\section*{Zero missing bumps in a sample: the upper bound and its limits}

\textbf{Data.} A lot holds $N=20000$ SnAg solder bump sites on a square array of pitch $b=0.15$ mm. A random sample of $n=4000$ different sites is inspected and no bump is missing. The confidence level is $1-a$ with $a=0.05$.

\textbf{Premises.} Each bump is missing with the same probability $p$, independently of the others, and inspection classifies every site correctly. A ``failure'' is a missing bump. Logarithms are natural. Two abbreviations are used throughout:
\begin{equation}
L=-\ln a>0,\qquad u=\frac{L}{n}.
\label{eq:defs}
\end{equation}
Parts (a) to (f) concern the process probability $p$. Part (g) concerns the number of missing bumps that the finite lot actually contains.

\subsection*{(a) Derive the bound and prove its confidence level. [5 marks]}

The number $X$ of failures among $n$ units is binomial. For an outcome $x$ let
\begin{equation}
F(x;p)=\sum_{k=0}^{x}\binom{n}{k}p^k(1-p)^{n-k}.
\end{equation}
Differentiation makes neighbouring terms cancel, and for $0\le x\le n-1$ there remains
\begin{equation}
\frac{\partial F}{\partial p}=-n\binom{n-1}{x}p^x(1-p)^{n-1-x}<0
\qquad(0<p<1).
\label{eq:monotone}
\end{equation}
Thus $F(x;p)$ falls continuously from 1 at $p=0$ to 0 at $p=1$, and $F(x;p)=a$ has one root, which defines the upper limit $p_U(x)$. For $x=n$ set $p_U(n)=1$. With no failures, $F(0;p)=(1-p)^n$, so
\begin{equation}
(1-p_U)^n=a
\quad\Longrightarrow\quad
p_U=1-a^{1/n}.
\label{eq:bound}
\end{equation}
Here and below $p_U$ without an argument means $p_U(0)$.

\emph{Coverage.} The limit misses the true $p$ when $p>p_U(X)$. By \eqref{eq:monotone} this happens when $F(X;p)<a$. Since $F$ grows with $x$, the outcomes concerned form a run $0,1,\dots,k$, or there are none. The probability of the run is $F(k;p)$, which is less than $a$. The coverage is therefore at least $1-a$ for every $p$.

The limit for $x=0$ cannot be lowered. If it were replaced by some $q<p_U$, then for any $p$ between $q$ and $p_U$ the outcome $X=0$ would be a miss, with probability $(1-p)^n>a$.

\subsection*{(b) Reduce the number of variables by dimensional analysis. [4 marks]}

The quantities $p_U$, $n$ and $a$ are pure numbers, so dimensions alone do not reduce their relation. The form of \eqref{eq:bound} does:
\begin{equation}
p_U=1-e^{-u}=u\,\varphi(u),
\qquad
\varphi(u)=\frac{1-e^{-u}}{u}=\int_0^1 e^{-ut}\,dt .
\label{eq:collapse}
\end{equation}
Sample size and confidence level enter through the single group $u=L/n$. Two plans with equal $u$ have equal bounds. The integral shows that $\varphi$ decreases with $u$ and tends to 1 as $u\to0$.

Dimensions enter when the result is stated per area. Assign the area $b^2$ to each site, so that the inspected area is $A=nb^2$ and the bound on the mean number of missing bumps per area is $D_U=p_U/b^2$. The variables $D_U$, $A$, $b$ and $a$ contain one dimension, length. They form the groups $D_UA$, $A/b^2=n$ and $a$, related by
\begin{equation}
D_UA=n\,p_U=L\,\varphi\!\left(\frac{Lb^2}{A}\right).
\label{eq:area}
\end{equation}
For $b\to0$ at fixed $A$ and $a$ the pitch drops out and $D_U\to L/A$. For $A\ll Lb^2$, with $A$ treated as a continuous variable, $\varphi(u)\to1/u$ and $D_U\to1/b^2$, which is the density of the sites themselves. The two limiting forms meet at the crossover area
\begin{equation}
A_\times=Lb^2 .
\end{equation}

\subsection*{(c) Treat large samples, with the leading corrections. [5 marks]}

Let $n\gg L$, so that $u\ll1$. Expansion of the exponential gives
\begin{equation}
p_U=\frac{L}{n}-\frac{L^2}{2n^2}+\frac{L^3}{6n^3}-\cdots .
\label{eq:largen}
\end{equation}
The leading term is the scaling law $p_U\propto1/n$. Its sign of error follows without truncating a series. For $0<t\le1$ and $u>0$, $1-ut<e^{-ut}<1$. Integration over $t$ in \eqref{eq:collapse} yields $1-u/2<\varphi(u)<1$, hence
\begin{equation}
\frac{L}{n}-\frac{L^2}{2n^2}<p_U<\frac{L}{n}.
\label{eq:bracket}
\end{equation}
The linear rule $L/n$ lies above the bound and so keeps at least the stated confidence. At $a=0.05$, $L=2.9957$. Rounding this up to 3 gives the rule $3/n$, which is again on the safe side.

The first correction can be absorbed into the denominator. The reciprocal of \eqref{eq:largen} is
\begin{equation}
\frac1{p_U}=\frac nL+\frac12+\frac{L}{12n}+\cdots ,
\label{eq:recip}
\end{equation}
and therefore
\begin{equation}
p_U=\frac{L}{n+L/2}\left[1-\frac{L^2}{12n^2}+\cdots\right].
\label{eq:shifted}
\end{equation}
The shift of $n$ by $L/2$ changes the leading relative error from order $L/n$ to order $L^2/n^2$.

\subsection*{(d) Treat small samples and locate the crossover in $n$. [5 marks]}

For $u\gg1$ the complement is the small quantity:
\begin{equation}
1-p_U=e^{-L/n}=a^{1/n}.
\label{eq:smalln}
\end{equation}
The leading form is $p_U=1$ and its correction is $-e^{-L/n}$, which is smaller than any power of $n/L$ as $n/L\to0$. Since $n\ge1$, the group $u$ cannot exceed $L$. The smallest sample, $n=1$, gives $p_U=1-a$. Deep saturation therefore requires a small $a$ as well as a small $n$.

The asymptotes $p_U=L/n$ and $p_U=1$ intersect at
\begin{equation}
n_\times=L,\qquad p_U(n_\times)=1-e^{-1}.
\label{eq:cross}
\end{equation}
Here $n_\times$ is read as a point on the continuous curve. For $n\le L$ the linear rule gives at least 1 and carries no information about $p$.

The intersection of the two asymptotes in \eqref{eq:cross} is shown in the plot of $p_U$ and $L/n$ against $n$, drawn on logarithmic axes for $a=0.05$ with $n$ treated as continuous. The bound lies below both asymptotes. It levels off towards 1 to the left of $n_\times$ and approaches the linear rule to the right.

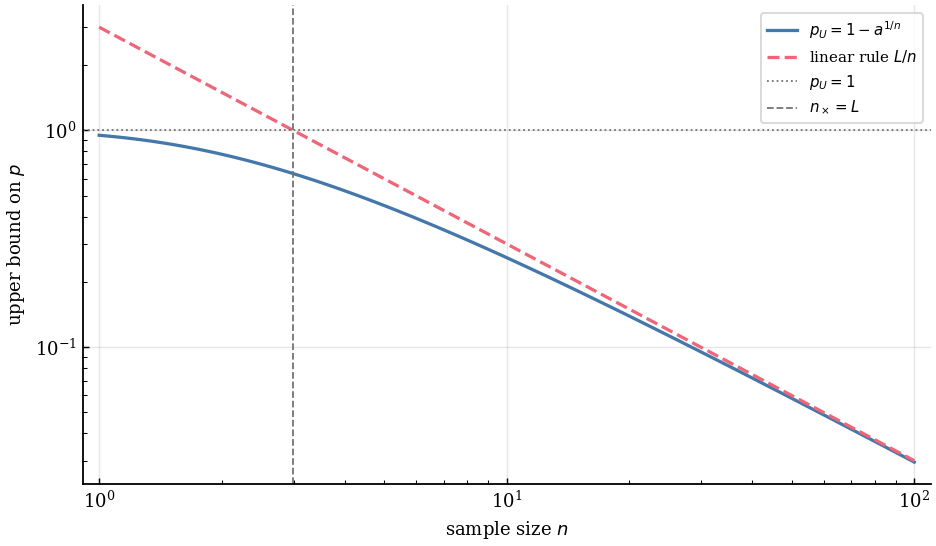

A second crossover marks where the linear rule becomes accurate to a chosen relative excess $\delta$. It satisfies
\begin{equation}
\frac{L/n}{p_U}-1=\frac{u}{1-e^{-u}}-1=\delta .
\label{eq:tol}
\end{equation}
The left side is $1/\varphi(u)-1$, which increases with $u$. For small $u$ it equals $u/2+u^2/12+\cdots$. Inversion gives $u=2\delta-2\delta^2/3+\cdots$, so
\begin{equation}
n_\delta=\frac{L}{2\delta}+\frac L6+O(\delta).
\label{eq:ndelta}
\end{equation}
For every $n$ above the root of \eqref{eq:tol} the excess is below $\delta$. With $a=0.05$ and $\delta=0.01$ the root is $n_\delta=150.3$.

The table compares the forms at $a=0.05$.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $1-a^{1/n}$ & $L/n$ & $L/(n+L/2)$\\
\hline
1 & 0.9500 & 2.996 & 1.199\\
3 & 0.6316 & 0.9986 & 0.6660\\
30 & 0.09503 & 0.09986 & 0.09511\\
300 & 0.009936 & 0.009986 & 0.009936\\
\hline
\end{tabular}
\end{center}

\subsection*{(e) Treat the limits of the confidence level. [5 marks]}

Hold $n$ fixed and write $c=1-a$ for the confidence level.

\emph{Low confidence, $c\to0$.} The binomial series of $(1-c)^{1/n}$ gives
\begin{equation}
p_U=\frac cn+\frac{n-1}{2n^2}\,c^2+O(c^3).
\label{eq:lowc}
\end{equation}
For $n=1$ the correction vanishes, in agreement with $p_U=c$. For $n\ge2$ the relative correction is $(n-1)c/(2n)$. To leading order it reaches $\delta$ at
\begin{equation}
c_\delta=\frac{2n\delta}{n-1}.
\end{equation}
This crossover tends to $2\delta$ for large $n$.

\emph{High confidence, $a\to0$.} Two ranges follow from the size of $L$ relative to $n$:
\begin{equation}
p_U\simeq
\begin{cases}
L/n, & 1\ll L\ll n,\\
1-a^{1/n}\to1, & L\gg n.
\end{cases}
\end{equation}
In the first range, which requires $n\gg1$, the leading correction is $-L^2/(2n^2)$ and the bound grows logarithmically as $a$ falls. In the second range the distance from 1 is $a^{1/n}$. The condition $L=n$ places the crossover at
\begin{equation}
a_\times=e^{-n}.
\end{equation}

For two levels $a_1$ and $a_2$ at the same $n$, the ratio of the bounds tends to $\ln a_2/\ln a_1$ as $n\to\infty$. For the sample of $4000$ bumps, a change from $a=0.05$ to $a=0.01$ multiplies $p_U$ by 1.537.

\subsection*{(f) Invert the bound to plan a sample. [4 marks]}

Let $p_0$ be the largest acceptable bound, $0<p_0<1$. The condition $p_U\le p_0$ is equivalent to $(1-p_0)^n\le a$, so the required sample is the smallest integer $n$ with
\begin{equation}
n\ge n_*(p_0)=\frac{L}{-\ln(1-p_0)} .
\label{eq:plan}
\end{equation}
For small $p_0$, $-\ln(1-p_0)=p_0+p_0^2/2+p_0^3/3+\cdots$, and division gives
\begin{equation}
n_*=L\left[\frac1{p_0}-\frac12-\frac{p_0}{12}-\cdots\right].
\label{eq:planexp}
\end{equation}
The first correction saves $L/2$ units, whatever the target. For $p_0\to1$ the logarithm diverges and $n_*\to0$. One unit then suffices, which holds as soon as $p_0\ge1-a$. The two regimes are separated by $-\ln(1-p_0)=1$, that is $p_0=1-e^{-1}$ and $n_*=L$, the same point as in \eqref{eq:cross}.

For a target of 500 missing bumps per million sites at $a=0.05$, \eqref{eq:plan} requires $n=5990$ sites with no missing bump.

\subsection*{(g) Bound the missing bumps in the finite lot. [7 marks]}

Under the independence premise a sample gives the same binomial law for $p$ whatever the lot size, so $N$ does not enter \eqref{eq:bound}. A different question concerns the number $M$ of bumps missing among the $N$ sites of this lot. Now $M$ is fixed and the randomness lies in the choice of the $n$ different sites. The probability of finding none missing is
\begin{equation}
P_0(M)=\frac{\binom{N-M}{n}}{\binom Nn}
=\prod_{j=0}^{n-1}\left(1-\frac{M}{N-j}\right)
=\prod_{i=0}^{M-1}\left(1-\frac{n}{N-i}\right)
\label{eq:hyper}
\end{equation}
for $M+n\le N$, and $P_0=0$ otherwise. The last product shows that $P_0$ decreases with $M$ until it reaches zero. The upper limit $M_U$ is the largest integer $M$ with $P_0(M)\ge a$. A lot with more than $M_U$ missing bumps would give a clean sample with probability below $a$.

In each product the first factor is the largest. Hence
\begin{equation}
P_0(M)\le\left(1-\frac MN\right)^n,
\qquad
P_0(M)\le\left(1-\frac nN\right)^M .
\label{eq:two}
\end{equation}
Let $g=-\ln(1-n/N)$ with $n<N$. Setting $P_0(M_U)\ge a$ in \eqref{eq:two} gives two bounds on the missing fraction:
\begin{equation}
\frac{M_U}{N}\le 1-a^{1/n}=\frac Ln\,\varphi(u),
\qquad
\frac{M_U}{N}\le\frac{L}{gN}=\frac Ln\,\varphi(g).
\label{eq:lot}
\end{equation}
The second form uses $n/N=1-e^{-g}$. The first bound shows that $p_U$ also limits the missing fraction of the lot. Since $\varphi$ decreases, the sharper bound belongs to the larger of $u$ and $g$.

\emph{Small sampled fraction.} For $n/N\ll1$,
\begin{equation}
\frac{L}{gN}=\frac Ln\left[1-\frac{n}{2N}-\frac{n^2}{12N^2}-\cdots\right].
\label{eq:fraction}
\end{equation}
The leading correction is $-n/(2N)$, against $-L/(2n)$ for the first bound.

\emph{Crossover.} As $n$ grows, $u$ falls and $g$ rises, so they meet once, where $-n\ln(1-n/N)=L$. For $N\gg L$ the left side is $n^2/N+n^3/(2N^2)+\cdots$, and its solution is
\begin{equation}
n_L=\sqrt{LN}-\frac L4+\cdots .
\label{eq:nL}
\end{equation}
Below $n_L$ the first bound in \eqref{eq:lot} is sharper, above it the second.

\emph{Nearly full inspection.} From \eqref{eq:hyper}, $P_0(1)=1-n/N$. Thus $M_U=0$ when
\begin{equation}
n>(1-a)N .
\end{equation}
Beyond this sample size a clean sample excludes even one missing bump at the chosen level.

\subsection*{(h) Evaluate all results for the given lot. [5 marks]}

\emph{Process probability.} The control group is $u=0.7489/1000$. The bound, the linear rule and the rule $3/n$ are, in missing bumps per million sites,
\begin{equation}
p_U:\ 748.65,\qquad
\frac Ln:\ 748.93,\qquad
\frac3n:\ 750.00.
\end{equation}
Their order agrees with \eqref{eq:bracket} and with $L<3$. The sample lies above both $n_\times=3.00$ and $n_\delta=150.3$, so the linear rule exceeds $p_U$ by less than the chosen $\delta=0.01$.

\emph{Density.} The inspected area is $A=90.0$ mm$^2$ and the crossover area is $A_\times=0.0674$ mm$^2$. The bound on the mean density is $D_U=3.327$ cm$^{-2}$.

\emph{Lot content.} The sampled fraction is $n/N=0.20$, and the crossover of \eqref{eq:nL} lies at $n_L=244.0$. The sample is larger, so the second bound in \eqref{eq:lot} is the sharper one. It gives $M_U\le13.43$, whereas the first gives $M_U\le14.97$. As integers these are 13 and 14. Direct evaluation of \eqref{eq:hyper} gives
\begin{equation}
P_0(13)=0.05492\ge a,\qquad
P_0(14)=0.04393<a,
\end{equation}
which proves $M_U=13$. To exclude every missing bump in the lot at this level, a clean sample must contain more than 19000 sites.

\emph{Final answer.} With confidence 95\%, the process probability of a missing bump is at most 748.7 per million sites, and the lot contains at most 13 missing bumps. The first statement rests on independent bumps with equal $p$, the second on random sampling of different sites, and both on correct classification.